Steady current in an ion-blocked memory cell: what happens if one thing changes?

QUESTION

A model resistive-memory cell has the layers Ag | AgBr | graphite and is held at 550 K. Its steady current density J is known at V = 0.2 V and at V = 0.6 V. From each of these two starting points, one change is made alone:

(a) the AgBr thickness L is doubled;
(b) V is raised by 0.1 V;
(c) the silver electrode is replaced by a silver alloy in which the silver activity is a = 0.5 instead of 1.

Does J rise or fall, and by what factor?

CONVENTIONS AND PREMISES

• V is the voltage of graphite relative to the silver electrode, with V > 0. J is counted positive from graphite to silver inside the AgBr. The coordinate x runs from silver (x = 0) to graphite (x = L), and e > 0.
• Ag⁺ is the only mobile ion. The silver electrode exchanges silver freely with AgBr, and graphite passes electrons only. Neither contact has a step in the Fermi level.
• Ionic defects far outnumber electrons and holes everywhere, so the chemical potential of Ag⁺ is uniform.
• Electrons and holes are dilute, in mutual equilibrium, and have constant mobilities. AgBr stays a single phase at every voltage used.
• sₙ and sₚ are the electron and hole conductivities of AgBr at the silver contact. Assumed values with pure silver are sₙ = 10⁻⁶ S/m and sₚ = 10⁻¹⁰ S/m; the assumed thickness is L = 1000 nm. The currents below therefore belong to the model.

THE RESULT WE NEED

1. Graphite blocks Ag⁺, so in the steady state the Ag⁺ flux is zero at every x. The electrochemical potential of Ag⁺ is then uniform.

2. Its chemical part is uniform too, so the electric potential is uniform inside the AgBr. Electrons and holes move by diffusion.

3. Let v(x) be the drop of the Fermi level from the silver contact to x, divided by e. It runs from 0 to V. With no potential difference inside, the local electronic conductivity is

σ(v) = sₙ exp(−ev/kT) + sₚ exp(ev/kT).

4. The current density is J = σ dv/dx, and it is the same at every x. Integrating over the thickness gives JL = ∫₀ⱽ σ(v) dv, hence

J = (kT/eL) [ sₙ(1 − exp(−eV/kT)) + sₚ(exp(eV/kT) − 1) ].

The first term is the electron term. It levels off at sₙ once graphite has emptied its side of electrons. The second is the hole term, which keeps growing. Here kT/e = 47.4 mV. The hole term makes up 0.68 % of J at 0.2 V and 97 % at 0.6 V.

PREDICT FIRST

(a) Thickness. L appears only in the prefactor. J halves at both voltages.

(b) Voltage. The slope is dJ/dV = σ(V)/L, which is positive, so J rises from both starting points. The sizes differ:
• At 0.2 V the electron term has already reached 98.5 % of its limit. After the step, the hole term is still just 5.6 % of that limit. Expect a rise of less than a tenth.
• At 0.6 V the hole term dominates, and the step multiplies it by about exp(eΔV/kT) = 8.25. Expect nearly that factor.

(c) Silver activity. Local equilibrium between Ag, Ag⁺ and electrons ties the electron chemical potential to that of silver, because the Ag⁺ part is fixed by the ionic defects. Lowering the activity from 1 to a shifts it by kT ln a. Thus sₙ becomes a·sₙ and sₚ becomes sₚ/a. Expect J to fall to about half at 0.2 V, where the electron term dominates, and to about double at 0.6 V, where the hole term does.

NOW CALCULATE

Starting currents:
J(0.2 V) = 0.0470 A/m²
J(0.6 V) = 1.54 A/m²

New current divided by starting current:

Change | from 0.2 V | from 0.6 V
(a) L doubled | 0.500 | 0.500
(b) V raised by 0.1 V | 1.06 | 8.02
(c) activity lowered to 0.5 | 0.510 | 1.95

All six signs and sizes agree with the predictions.

WHERE DOES CHANGE (c) SWITCH SIGN?

Subtract the old current from the new one:

ΔJ = (kT/eL)(1 − a)(1 − exp(−eV/kT)) [ (sₚ/a) exp(eV/kT) − sₙ ].

For a < 1 and V > 0 the factors before the square bracket are positive, so the bracket sets the sign. It vanishes at

V* = (kT/e) ln(a sₙ/sₚ),

which is positive if a sₙ > sₚ. In this model V* = 0.404 V. Below V* the alloy electrode lowers the current; above V* it raises it.

Pure silver is compared with the alloy of activity a = 0.5 in the plot of J, on a logarithmic scale, against V; the temperature is 550 K, L = 1000 nm, and the pure-silver values of sₙ and sₚ are those assumed above. The alloy curve is the lower one on the plateau, where electrons carry most of the current, and the upper one on the steep rise, where holes do. The two cross at V* = 0.404 V.

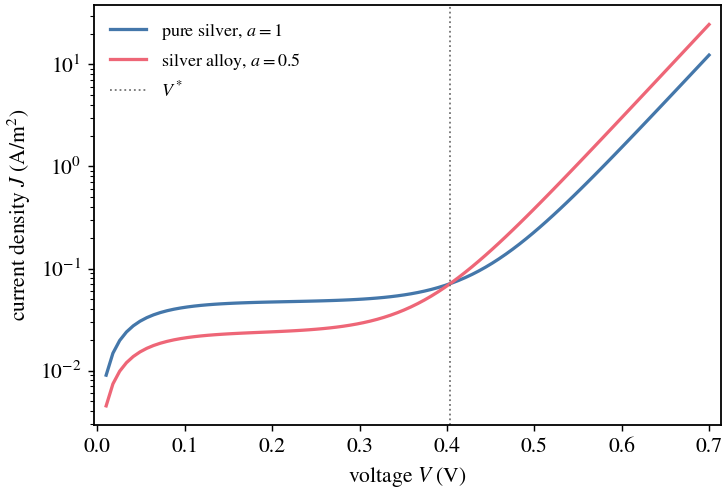

